# The ideal kink gas of φ⁴ and sine-Gordon chains

A line whose energy has several equivalent minima lowers its free energy by switching from one minimum to the next at scattered points. Each switch is a kink, such as a domain wall in a ferroelectric wire or a step in a dislocation line. We derive the equilibrium density of kinks, their free energy and the correlation length they set, first from a tunnel splitting and then from a fluctuation determinant.

## Model and conventions

A classical field $\phi(x)$ on a line of length $L$ has the energy

$$U[\phi]=\int_0^L\left[\frac c2\,\phi_x^2+V(\phi)\right]dx \tag{1}$$

and the statistical weight $e^{-\beta U}$, with $\beta=1/k_BT$ and stiffness $c$. A subscript $x$ denotes $d/dx$ and a prime denotes $d/d\phi$. Kinetic energy contributes a factor independent of $\phi$ and is left out. The left end is held in one minimum of $V$, and the right end is free.

At each minimum, $V=0$ and $V''=cm^2$. Phonons of wave number $p$ then have $\omega^2\propto p^2+m^2$, so $m$ is the inverse length that belongs to the phonon gap.

A kink $\phi_k(x)$ is a stationary point of (1) that joins neighbouring minima. Integrating $c\,\phi_{xx}=V'$ once gives $\tfrac c2\phi_x^2=V$. The slope $v$ of the rising kink and its energy $E$ are therefore

$$v(\phi)=\sqrt{2V/c},\qquad E=c\int\phi_{k,x}^2\,dx=c\int v\,d\phi. \tag{2}$$

Far from its centre at $x=0$, the kink differs from the minimum by $Ae^{-m|x|}$, which defines the tail amplitude $A$. Solving $\phi_x=v$ for the two potentials gives the following.

| Quantity | $\phi^4$ | sine-Gordon |
|---|---|---|
| $V(\phi)$ | $cm^2(\phi^2-\phi_0^2)^2/(8\phi_0^2)$ | $cm^2(1-\cos\phi)$ |
| Minima | $\pm\phi_0$ | $2\pi j$, integer $j$ |
| Neighbours of a minimum, $z$ | 1 | 2 |
| $\phi_k(x)$ | $\phi_0\tanh(mx/2)$ | $4\arctan e^{mx}$ |
| $E$ | $\tfrac23mc\phi_0^2$ | $8mc$ |
| $A$ | $2\phi_0$ | $4$ |
| $cmA^2$ | $6E$ | $2E$ |
| Observable $O$ | $\phi/\phi_0$ | $\cos(\phi/2)$ |

The observable $O$ takes the values $+1$ and $-1$ on alternate minima. Its correlation length $\xi$ is defined by $\langle O(0)O(x)\rangle\propto e^{-|x|/\xi}$ at large distance. The density $n$ counts kinks and antikinks (falling kinks) together.

For $\beta E\gg1$, both routes give at leading order

$$n_{\phi^4}=m\sqrt{\frac{6E}{\pi k_BT}}\;e^{-E/k_BT},\qquad n_{\rm SG}=2m\sqrt{\frac{2E}{\pi k_BT}}\;e^{-E/k_BT}, \tag{3}$$

$$f_k=-nk_BT,\qquad \xi=\frac1{2n}, \tag{4}$$

where $f_k$ is the kink contribution to the free energy per unit length.

## Route 1: transfer operator and tunnel splitting

### From the line to an eigenvalue problem

Cut the line into slices of length $\delta$. Adding one slice multiplies the weight by

$$\exp\left[-\frac{\beta c}{2\delta}(\phi_{i+1}-\phi_i)^2-\delta\,\beta V(\phi_i)\right].$$

Normalise the Gaussian factor to unit area, which shifts the free energy by a term independent of $V$. Its variance is $\delta/\beta c$. To first order in $\delta$, integrating over $\phi_i$ then acts as the operator $1-\delta H$, with

$$H=-\frac1{2M}\frac{d^2}{d\phi^2}+\beta V(\phi),\qquad M=\beta c. \tag{5}$$

The whole line is described by $e^{-LH}$. Let $H$ have eigenvalues $\epsilon_\nu$, which are inverse lengths, and eigenstates $|\nu\rangle$. As $L\to\infty$ the lowest state dominates, so the free energy per length and the correlation function far from the ends are

$$f=k_BT\epsilon_0,\qquad \langle O(0)O(x)\rangle=\sum_\nu|\langle\nu|O|0\rangle|^2e^{-(\epsilon_\nu-\epsilon_0)|x|}. \tag{6}$$

### The state in one well

At a small distance $u$ from a minimum, (5) is a harmonic oscillator. Its normalised ground state and eigenvalue are

$$\psi=\left(\frac{Mm}{\pi}\right)^{1/4}e^{-Mmu^2/2},\qquad \epsilon_w=\frac m2.$$

To continue this state into the barrier on its right, write $\psi=Be^{-W}$, with $W=M\int v\,d\phi$ measured from the minimum. Because $Mv^2/2=\beta V$, the potential cancels from $H\psi=\epsilon_w\psi$, leaving

$$vB'+\tfrac12v'B-\frac{B''}{2M}=\frac m2B.$$

Drop the term in $1/M$, which is the WKB approximation. Since $d\phi/v=dx$ along the kink, the solution is

$$\psi=C\,v^{-1/2}\,e^{mx/2}\,e^{-W}, \tag{7}$$

where $x(\phi)$ is the position at which the kink takes the value $\phi$.

Near the minimum, $u=Ae^{mx}$, $v=mu$ and $W=Mmu^2/2$. There (7) reduces to $C(mA)^{-1/2}e^{-Mmu^2/2}$, and comparison with the oscillator state fixes

$$C^2=mA\sqrt{Mm/\pi}.$$

At the barrier top, $x=0$ and, by symmetry, $W=\beta E/2$. To leading order $\psi'=-Mv\psi$, so

$$K\equiv-\frac{\psi\psi'}{M}\bigg|_{\rm top}=C^2e^{-\beta E}=m\sqrt{\frac{\beta cmA^2}{\pi}}\;e^{-\beta E}. \tag{8}$$

### Coupling the wells

Write a low eigenstate as $\Psi=\sum_jb_j\psi_j$, with one state $\psi_j$ per well. Multiply $H\Psi=\epsilon\Psi$ by $\psi_j$ and subtract $\Psi$ times $H\psi_j=\epsilon_w\psi_j$. Integrate over well $j$, bounded by its barrier tops or, on the outer side of a $\phi^4$ well, by infinity:

$$(\epsilon-\epsilon_w)\,b_j=\frac1{2M}\Big[\Psi\psi_j'-\psi_j\Psi'\Big]_{\rm left}^{\rm right}.$$

At a barrier top the neighbouring state has the same value as $\psi_j$ and the opposite slope. With (8), this gives

$$(\epsilon-\epsilon_w)\,b_j=-K\sum_{i\ \text{next to}\ j}b_i. \tag{9}$$

For $\phi^4$, the solutions are an even state at $\epsilon_w-K$ and an odd state at $\epsilon_w+K$. For sine-Gordon, $b_j=e^{ij\theta}$ gives the band $\epsilon=\epsilon_w-zK\cos\theta$, with $z=2$. In both cases $\epsilon_0=\epsilon_w-zK$.

### Reading off the result

In the expansion of $e^{-LH}$ in powers of $K$, each factor $K$ is one passage between wells, that is, one kink or antikink. The mean number of passages is $K\,\partial\ln Z/\partial K$, where the partition function is $Z\propto e^{-L\epsilon_0}$. Hence

$$n=-K\frac{\partial\epsilon_0}{\partial K}=zK.$$

Inserting $cmA^2=6E$ with $z=1$, or $cmA^2=2E$ with $z=2$, into (8) gives (3). By (6), the shift $-zK$ of the lowest eigenvalue contributes $f_k=-nk_BT$.

The observable $\phi/\phi_0$ is odd, so it connects the even state to the odd one. The observable $\cos(\phi/2)$ changes sign under $\phi\to\phi+2\pi$, so it connects $\theta=0$ to $\theta=\pi$. In both cases the upper state lies at $\epsilon_w+zK$, so the gap is $2zK=2n$, and (6) gives $\xi=1/(2n)$.

## Route 2: fluctuation determinant and kink counting

### The weight of one kink

Now work directly with configurations on the line. Put $\phi=\phi_k+\eta$ and expand (1) to second order:

$$U=E+\frac c2\int\eta\,\Lambda\,\eta\,dx,\qquad \Lambda=-\frac{d^2}{dx^2}+\frac{V''(\phi_k)}c.$$

Inserting the kink profiles gives one form for both models,

$$\Lambda=-\frac{d^2}{dx^2}+m^2-\frac{\ell(\ell+1)\kappa^2}{\cosh^2\kappa x},\qquad \kappa=\frac m\ell, \tag{10}$$

with $\ell=2$ for $\phi^4$ and $\ell=1$ for sine-Gordon. Without a kink the operator is $\Lambda_0=-d^2/dx^2+m^2$.

Expand $\eta$ in normalised eigenfunctions. A mode with eigenvalue $\lambda>0$ contributes the Gaussian integral $\sqrt{2\pi/\beta c\lambda}$. Differentiating $c\,\phi_{xx}=V'$ shows that $\phi_{k,x}$ is a mode with $\lambda=0$, which translates the kink. By (2) its norm is $\sqrt{E/c}$, so moving the centre by $dX$ changes the mode amplitude by $\sqrt{E/c}\,dX$. Integrating over the position of the centre gives $L\sqrt{E/c}$.

The kink has one Gaussian mode fewer than the uniform state, which leaves a factor $\sqrt{\beta c/2\pi}$ in the ratio of their partition functions. That ratio defines a weight per unit length, $\tilde K$:

$$\frac{Z_1}{Z_0}=\tilde KL,\qquad \tilde K=\sqrt{\frac{\beta E}{2\pi D}}\;e^{-\beta E},\qquad D=\frac{\det_{\lambda>0}\Lambda}{\det\Lambda_0}. \tag{11}$$

### Evaluating the determinant

Shift both operators by $s>0$ and set $q=\sqrt{m^2+s}$. They differ by a term that decays exponentially, so the Gel'fand–Yaglom theorem applies, with fixed ends sent to infinity. It states that if the solution of $(\Lambda+s)\chi=0$ that starts as $e^{qx}$ at $x\to-\infty$ ends as $R\,e^{qx}$ at $x\to+\infty$, then

$$R=\frac{\det(\Lambda+s)}{\det(\Lambda_0+s)}.$$

With $t=\tanh\kappa x$, substitution into (10) confirms the solutions

$$\chi_{\ell=1}\propto e^{qx}(q-\kappa t),\qquad \chi_{\ell=2}\propto e^{qx}\left(q^2-\kappa^2-3q\kappa t+3\kappa^2t^2\right).$$

Dividing each bracket at $t=1$ by its value at $t=-1$ gives

$$R_{\ell=1}=\frac{q-m}{q+m},\qquad R_{\ell=2}=\frac{q-m}{q+m}\cdot\frac{q-m/2}{q+m/2}.$$

The shifted translation mode has eigenvalue $s$, so $D$ is the limit of $R/s$ as $s\to0$. In this limit $(q-m)/(q+m)\to s/4m^2$, and the second factor tends to $1/3$. Therefore

$$D_{\phi^4}=\frac1{12m^2},\qquad D_{\rm SG}=\frac1{4m^2},$$

and (11) becomes

$$\tilde K_{\phi^4}=m\sqrt{\frac{6\beta E}\pi}\,e^{-\beta E},\qquad \tilde K_{\rm SG}=m\sqrt{\frac{2\beta E}\pi}\,e^{-\beta E}. \tag{12}$$

These equal the tunnelling amplitudes (8), so $\tilde K=K$.

### Summing over many kinks

Take the kinks to be many widths $1/m$ apart, so that their energies add and their weights multiply. The ordered positions of $N$ kinks fill a volume $L^N/N!$.

At each position the field can move to any of $z$ neighbouring minima. In the $\phi^4$ chain, kinks and antikinks must alternate. In the sine-Gordon chain, each step can go up or down. There are thus $z^N$ sequences, and

$$\frac Z{Z_0}=\sum_{N=0}^\infty\frac{(z\tilde KL)^N}{N!}=e^{z\tilde KL}. \tag{13}$$

The terms of (13) form a Poisson distribution of mean $z\tilde KL$. Hence $n=z\tilde K$, which with (12) is (3). The logarithm of (13) gives $f_k=-nk_BT$, so the kinks exert the pressure $nk_BT$ of a one-dimensional ideal gas.

Between kinks, replace $O$ by its value at the minimum. Every kink or antikink reverses its sign, and the number of them in an interval of length $|x|$ is Poisson distributed with mean $n|x|$. Thus

$$\langle O(0)O(x)\rangle=e^{-n|x|}\sum_{N=0}^\infty\frac{(-n|x|)^N}{N!}=e^{-2n|x|},$$

which gives $\xi=1/(2n)$ and completes (4).

## What each route assumes

**Both routes** assume a classical, one-component field in thermal equilibrium, with the local energy (1) and degenerate minima. For a chain of spacing $a$, the continuum form requires $ma\ll1$. Both keep the leading order in $1/\beta E$.

**Route 1** adds three premises.

- The oscillator state is narrow compared with the distance between wells: $(Mm)^{-1/2}\ll A$. Since $MmA^2$ equals $6\beta E$ or $2\beta E$, this is the condition $\beta E\gg1$. The same parameter justifies dropping $B''/2M$, because $B$ varies on the scale $A$.
- One state per well suffices. The next oscillator level lies higher by $m$, so this requires $K\ll m$.
- The line is long enough for the lowest eigenstate to dominate: $L\gg\xi$.

This route makes no assumption about how kinks are distributed. It obtains $f$ and $\xi$ from the spectrum, and $n$ by identifying a passage between wells with a kink.

**Route 2** adds three different premises.

- Fluctuations about a kink are Gaussian, so cubic and quartic terms in $\eta$ are dropped.
- Kinks do not interact. In the Poisson distribution, the fraction with a neighbour within one width is $1-e^{-2n/m}$, so consistency requires $n\ll m$. By (3), this follows from $\beta E\gg1$.
- The line is long compared with a kink: $L\gg1/m$.

This route uses no spectrum of $H$, and it yields the distribution of the kink number directly.

## Comparison with the full transfer operator

Equation (6) holds without the low-temperature expansion, so diagonalising (5) tests (3). With $y=\phi/\phi_0$, the scaled operators are

$$\frac{H_{\phi^4}}m=-\frac1{2g}\frac{d^2}{dy^2}+\frac g8(y^2-1)^2,\qquad g=\tfrac32\beta E,$$

$$\frac{H_{\rm SG}}m=-\frac1{2g}\frac{d^2}{d\phi^2}+g(1-\cos\phi),\qquad g=\tfrac18\beta E.$$

The table lists the gap $1/\xi$, computed on a grid for $\phi^4$ and in plane waves for sine-Gordon, divided by $2n$ from (3).

| $\beta E$ | $\phi^4$ | sine-Gordon |
|---|---|---|
| 5 | 0.757 | 0.794 |
| 10 | 0.894 | 0.907 |
| 20 | 0.949 | 0.955 |

The ratios rise toward one as $\beta E$ grows. Extrapolating the last two rows linearly in $1/\beta E$ to zero temperature gives 1.004 and 1.003.

The shortfall from one shrinks roughly as $1/\beta E$ along both curves, which show the gap $1/\xi$ of the full transfer operator divided by $2n$ from (3), against $\beta E$, the only parameter of this ratio. The ideal kink gas thus underestimates $\xi$ over the range shown, slightly more for $\phi^4$ than for sine-Gordon. At $\beta E$ = 10, the gap lies below $2n$ by 10.6% and 9.3%, respectively.

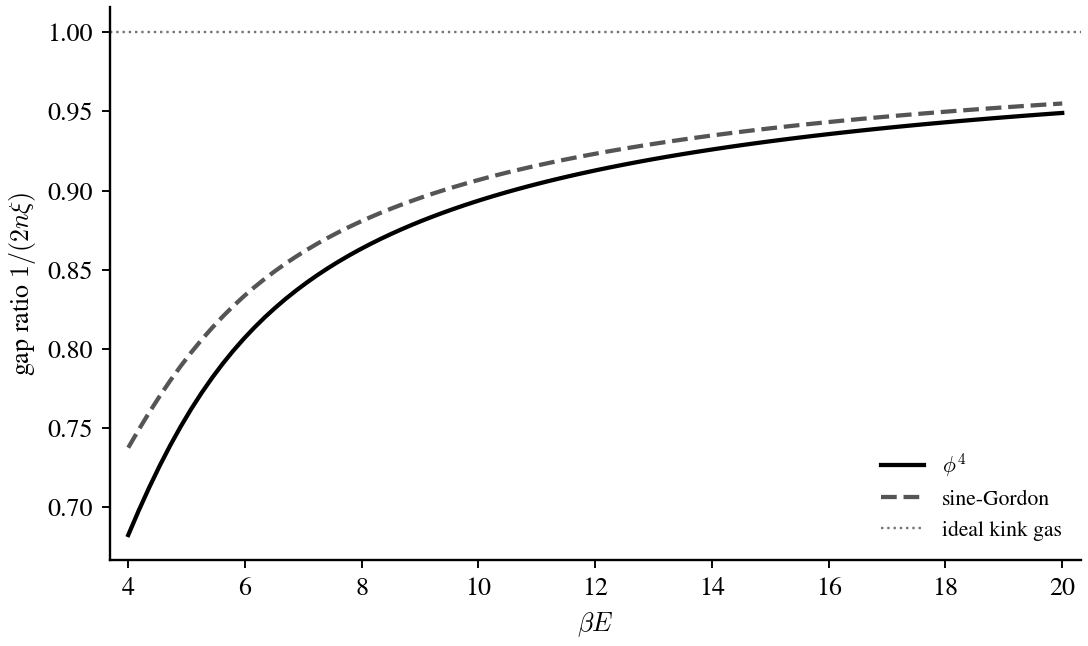

## Two model systems

**A ferroelectric oxide wire.** Let $\phi$ be the polarisation of a model wire with a square cross-section of side $w$. Take it to be uniform over the cross-section, with the $\phi^4$ energy (1) and no long-range electrostatic term. Then $c=Gw^2$, where $G$ is the gradient coefficient.

Assume $\phi_0$ = 0.2 C/m², $G$ = 5 × 10⁻¹⁰ J m³/C² and $1/m$ = 2 nm. By (13), a segment of length $L$ contains at least one wall with probability $1-e^{-nL}$. At 300 K and for $L$ = 100 nm, equations (3) and (4) give these values for the model.

| $w$ (nm) | $E$ (eV) | $\beta E$ | $\xi$ (nm) | Probability of a wall |
|---|---|---|---|---|
| 2 | 0.166 | 6.44 | 178 | 0.245 |
| 2.5 | 0.260 | 10.1 | 5330 | 0.00933 |
| 3 | 0.374 | 14.5 | 3.72 × 10⁵ | 1.35 × 10⁻⁴ |

The wall energy is proportional to $w^2$ and enters the exponent. The correlation length therefore grows by a factor of 2100 from the first row to the last.

**A dislocation in a semiconductor.** Model the dislocation as a string of line tension $\Gamma$ in a sinusoidal potential of period $b$ and barrier height $V_P$ per unit length. Writing its displacement as $b\phi/2\pi$ gives the sine-Gordon energy, with

$$c=\frac{\Gamma b^2}{4\pi^2},\qquad cm^2=\frac{V_P}2.$$

Assume $\Gamma$ = 10 eV/nm, $b$ = 0.4 nm and $V_P$ = 0.05 eV/nm. Then $1/m$ = 1.27 nm and $E$ = 0.255 eV. At 300 K the model has $\beta E$ = 9.85, a mean kink spacing $1/n$ = 4820 nm, and a correlation length $\xi$ = 2410 nm for $\cos(\phi/2)$.